# Why does my varactor carry a dc current when its voltage returns to where it started?

I am testing a compact model of a MOS varactor for a 5 GHz oscillator tank. Before closing the oscillator loop, I force the gate-to-well voltage $v$ with a triangular wave. It rises from $V_1=$ −0.3 V to $V_2=$ 0.7 V in 50 equal steps, then falls back through the same voltages.

The capacitance depends on the present voltage alone:

$$C(v)=C_0+C_s\tanh\frac{v}{V_s}.$$

The parameters are assumed: $C_0=$ 300 fF, $C_s=$ 100 fF and $V_s=$ 0.3 V. At each time step I compute the charge entering the gate as

$$\Delta q=C(v_{\rm new})\,(v_{\rm new}-v_{\rm old})$$

and divide by the time step to get the current. There is no leakage in the model, yet the charge summed over one full cycle is not zero. Halving the voltage step halves the leftover charge but does not remove it.

Where does this charge come from, how large is it, and would differencing a charge function $q(v)$ cure it? I would like to see the result derived in two different ways, so that I can tell which features of my test matter.

---

## Answer

The leftover charge comes from the increment formula. For a cycle from $V_1$ to $V_2$ and back in equal steps of size $\delta$, it is

$$\boxed{Q_{\rm false}=\delta\,[C(V_2)-C(V_1)]}$$

per cycle. Differencing $q(v)$ gives zero for the same cycle, whatever the step size.

**Conventions.** Let $V_2>V_1$, and let $N$ be the number of steps in each direction, so

$$\delta=\frac{V_2-V_1}{N}>0,\qquad v_k=V_1+k\delta,\qquad k=0,1,\dots,N.$$

Write $C_k=C(v_k)$. Charge and current are positive into the gate. The charge function satisfies $dq/dv=C(v)$. All sums are in exact arithmetic, so rounding is left out.

### Derivation 1: add the increments

On the way up, step $k$ goes from $v_{k-1}$ to $v_k$. The new voltage is the upper one, and the voltage change is $+\delta$. The upward steps therefore contribute

$$Q_\uparrow=\delta\sum_{k=1}^{N}C_k=\delta\,(C_1+C_2+\dots+C_N).$$

On the way down, the same interval is crossed from $v_k$ to $v_{k-1}$. The new voltage is now the lower one, and the change is $-\delta$:

$$Q_\downarrow=-\delta\sum_{k=1}^{N}C_{k-1}=-\delta\,(C_0^{\rm grid}+C_1+\dots+C_{N-1}),$$

where $C_0^{\rm grid}=C(v_0)=C(V_1)$ is a grid value, distinct from the model parameter $C_0$.

Every interior value, $C_1$ to $C_{N-1}$, appears once with each sign. Two terms survive:

$$Q_\uparrow+Q_\downarrow=\delta\,[C(v_N)-C(v_0)]=\delta\,[C(V_2)-C(V_1)].$$

This is the boxed result.

Now replace each increment by $q(v_{\rm new})-q(v_{\rm old})$. The upward steps add to $q(V_2)-q(V_1)$, and the downward steps add to $q(V_1)-q(V_2)$. Their sum is zero.

### Derivation 2: integrate the error of each step

This route starts from the true charge and asks by how much a single step misses it. For a step from $a$ to $b$, in either direction, define the error

$$D(a\to b)=C(b)(b-a)-[q(b)-q(a)].$$

Because $q'=C$, the bracket is $\int_a^b C(v)\,dv$. Integration by parts gives

$$\int_a^b (v-a)\,C'(v)\,dv=(b-a)C(b)-\int_a^b C(v)\,dv,$$

so the error is an integral over the slope of the capacitance:

$$D(a\to b)=\int_a^b (v-a)\,C'(v)\,dv.$$

Take an interval with $b=a+\delta$. The upward step has the error just written. For the downward step, exchange $a$ and $b$, then reverse the limits:

$$D(b\to a)=\int_b^a (v-b)\,C'(v)\,dv=\int_a^b (b-v)\,C'(v)\,dv.$$

The upward error weights $C'$ by the distance from the lower end of the interval. The downward error weights it by the distance from the upper end. At every $v$ inside the interval these two distances add to $\delta$:

$$D(a\to b)+D(b\to a)=\int_a^b[(v-a)+(b-v)]\,C'(v)\,dv=\delta\int_a^b C'(v)\,dv.$$

The intervals together cover the range from $V_1$ to $V_2$ once, and the weight is the same constant in all of them. The total error is

$$\delta\int_{V_1}^{V_2}C'(v)\,dv=\delta\,[C(V_2)-C(V_1)].$$

The true charge change over the closed cycle is $q(V_1)-q(V_1)=0$. The total error is thus the whole of the computed charge, which is the boxed result again. If the increments are differences of $q$, then $D=0$ in every step and the cycle sum vanishes.

### What each route assumes

| Premise | Derivation 1 | Derivation 2 |
|---|---|---|
| The voltage returns through the same grid points | used | used |
| Both turning points are grid points | used | used |
| All steps have size $\delta$ | used to factor out $\delta$ | used to make the weight constant |
| $C$ has one value at each grid voltage | used | used |
| $C$ is continuously differentiable between grid points | not used | used |
| $q'=C$ | not used for the false charge | used from the start |

Derivation 1 therefore also holds for a capacitance table with jumps. Derivation 2 asks for a smoother $C$, and in return it gives the error of each separate step. That makes it usable for cycles that do not retrace their grid, as shown below.

Neither route uses the time step. The false charge depends on the sequence of voltages, and time enters when the charge is converted to a current.

### The size in your test

Your voltage step is $\delta=$ 20 mV. The model capacitances at the two ends are 224 fF and 398 fF, so the false charge is 3.49 fC per cycle. For comparison, the charge that truly moves in on the upward half of the cycle, and out again on the downward half, is 336 fC.

At frequency $f$ the mean false current is

$$\bar I_{\rm false}=f\,Q_{\rm false}=f\,\delta\,[C(V_2)-C(V_1)],$$

which is 17.4 µA here. These values belong to the model with its assumed parameters.

Since $Q_{\rm false}$ is proportional to $\delta$, halving the voltage step at fixed end voltages halves it, as you found. At any nonzero $\delta$ it remains nonzero as long as $C(V_2)\neq C(V_1)$. Over $M$ cycles it adds up to $MQ_{\rm false}$.

The boxed formula $Q_{\rm false}=\delta\,[C(V_2)-C(V_1)]$ is plotted against the upper turning voltage for voltage steps of 20 mV, 10 mV and 5 mV, with $V_1=$ −0.3 V and the assumed parameters of $C(v)$ held fixed. Each halving of the step halves the false charge at every $V_2$. At a fixed step, the curves flatten towards high $V_2$, where the capacitance saturates.

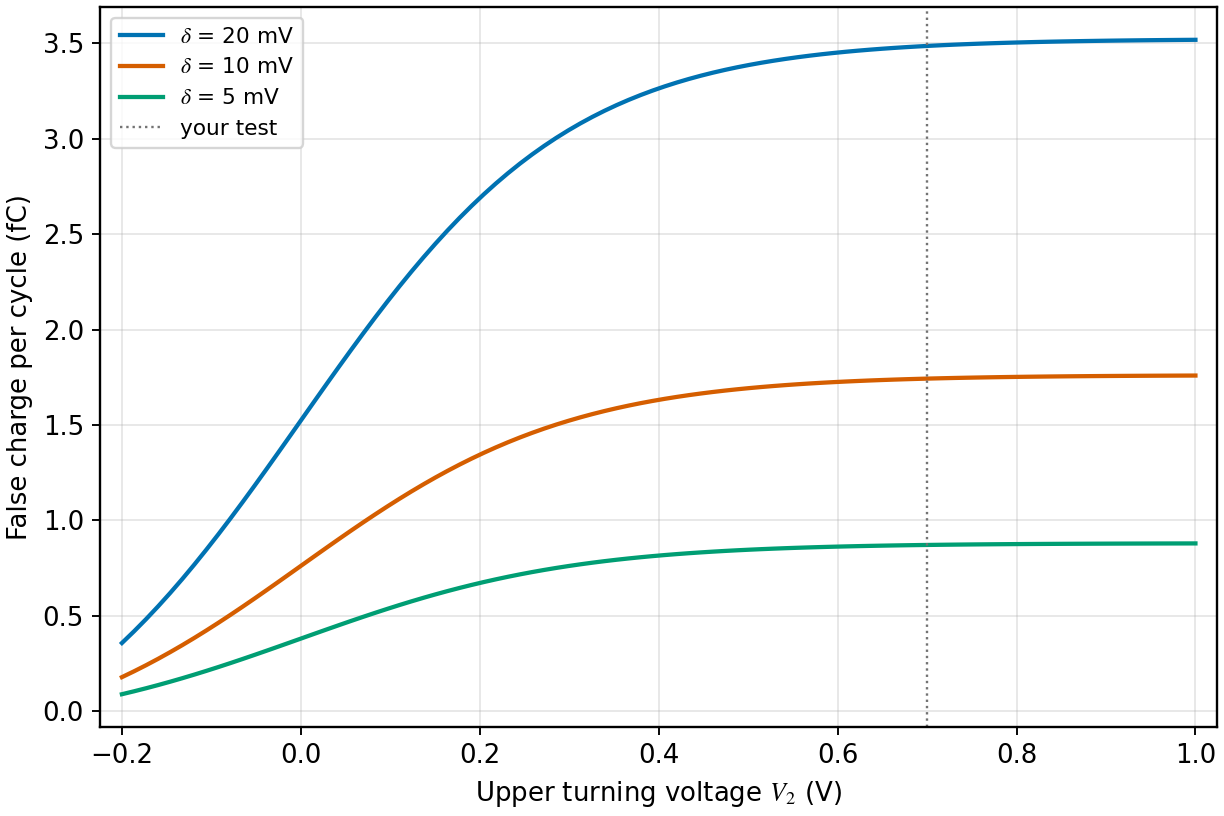

### A sinusoidal tank voltage

Suppose the forced voltage is a sine wave sampled at equal times, with both extremes on the grid:

$$v_k=\frac{V_1+V_2}{2}-A\cos\frac{\pi k}{N},\qquad A=\frac{V_2-V_1}{2}.$$

The steps are now unequal, but the falling half still retraces the rising half. Let $\delta_k=v_k-v_{k-1}>0$. The two crossings of interval $k$ contribute $+C_k\delta_k$ and $-C_{k-1}\delta_k$, so

$$Q_{\rm false}=\sum_{k=1}^{N}\delta_k\,(C_k-C_{k-1}).$$

Equal steps turn this back into the boxed formula. The slope of a cosine has magnitude at most one, so for the sine wave

$$\delta_k=A\left[\cos\frac{\pi(k-1)}{N}-\cos\frac{\pi k}{N}\right]\le\frac{\pi A}{N}.$$

Your $C(v)$ rises with $v$, so every difference $C_k-C_{k-1}$ is positive, and

$$0<Q_{\rm false}\le\frac{\pi A}{N}\,[C(V_2)-C(V_1)].$$

With the same end voltages and the same 50 steps per half-cycle, each lasting 2 ps, the sum is 4.62 fC per cycle. The mean false current is 23.1 µA. Both exceed the triangular-wave values in this model.

### Cycles that do not retrace their grid

Let the voltages be any closed sequence $v_0,v_1,\dots,v_M=v_0$. The true charge changes cancel, and the step errors of Derivation 2 remain:

$$Q_{\rm false}=\sum_{n=1}^{M}\int_{v_{n-1}}^{v_n}(v-v_{n-1})\,C'(v)\,dv.$$

If $C'>0$, each term with $v_n\neq v_{n-1}$ is positive. In an upward step, both $v-v_{n-1}$ and the direction of integration are positive. In a downward step both are negative. Errors from different steps therefore cannot cancel one another in your model.

This has a consequence once the varactor sits in a circuit. Suppose the gate connects to the tank through a linear capacitor alone, with no dc path. At every time step, the charge entering the varactor must equal the charge supplied by that capacitor. If all voltages repeat after $M$ steps, the linear capacitor supplies zero net charge. The formula $C(v_{\rm new})(v_{\rm new}-v_{\rm old})$ would demand a positive net charge whenever $v$ has moved. The two demands conflict, so the discretised circuit has no solution in which all voltages repeat and the varactor voltage oscillates.

### Does another choice of capacitance help?

Using $C(v_{\rm old})$ exchanges the roles of $C_k$ and $C_{k-1}$ in each interval and reverses the sign of the false charge. Using the mean of the old and new capacitances averages the two results, which gives zero on a retraced grid:

| Charge increment | Net charge, your triangular cycle |
|---|---|
| $C(v_{\rm new})\,\Delta v$ | 3.49 fC |
| $C(v_{\rm old})\,\Delta v$ | −3.49 fC |
| $\frac{1}{2}[C(v_{\rm old})+C(v_{\rm new})]\,\Delta v$ | zero |
| $q(v_{\rm new})-q(v_{\rm old})$ | zero |

The zero in the third row depends on the retracing. Go up from $a$ to $a+2\delta$ in one step, and come back in two steps of size $\delta$. The mean-capacitance increments then add to

$$\delta\left[\frac{C(a)+C(a+2\delta)}{2}-C(a+\delta)\right],$$

which is nonzero unless the midpoint capacitance equals the mean of the end values. A simulator that chooses its time steps separately on the two halves of the cycle can produce such a sequence. The difference of $q$ gives zero here too.

### The repair

Integrate your capacitance once, analytically:

$$q(v)=C_0v+C_sV_s\ln\cosh\frac{v}{V_s}.$$

An added constant would cancel in every difference. With backward Euler and time step $h$, the current at step $n$ is

$$i_n=\frac{q(v_n)-q(v_{n-1})}{h},\qquad \frac{\partial i_n}{\partial v_n}=\frac{C(v_n)}{h}.$$

The capacitance keeps a place in the calculation, as the derivative that Newton's method needs. The charge itself comes from $q$.

The cancellation does not require Newton's method to have converged fully. If the charge stored after each step is $q$ evaluated at the accepted voltage, the increments still telescope, and any closed voltage sequence returns zero net charge. Nor does it require an accurate $q$: an interpolated function $\tilde q(v)$ also gives zero, provided it has one value at each voltage. An error in $\tilde q$ changes the charge moved within the cycle, but it leaves no net charge at the end.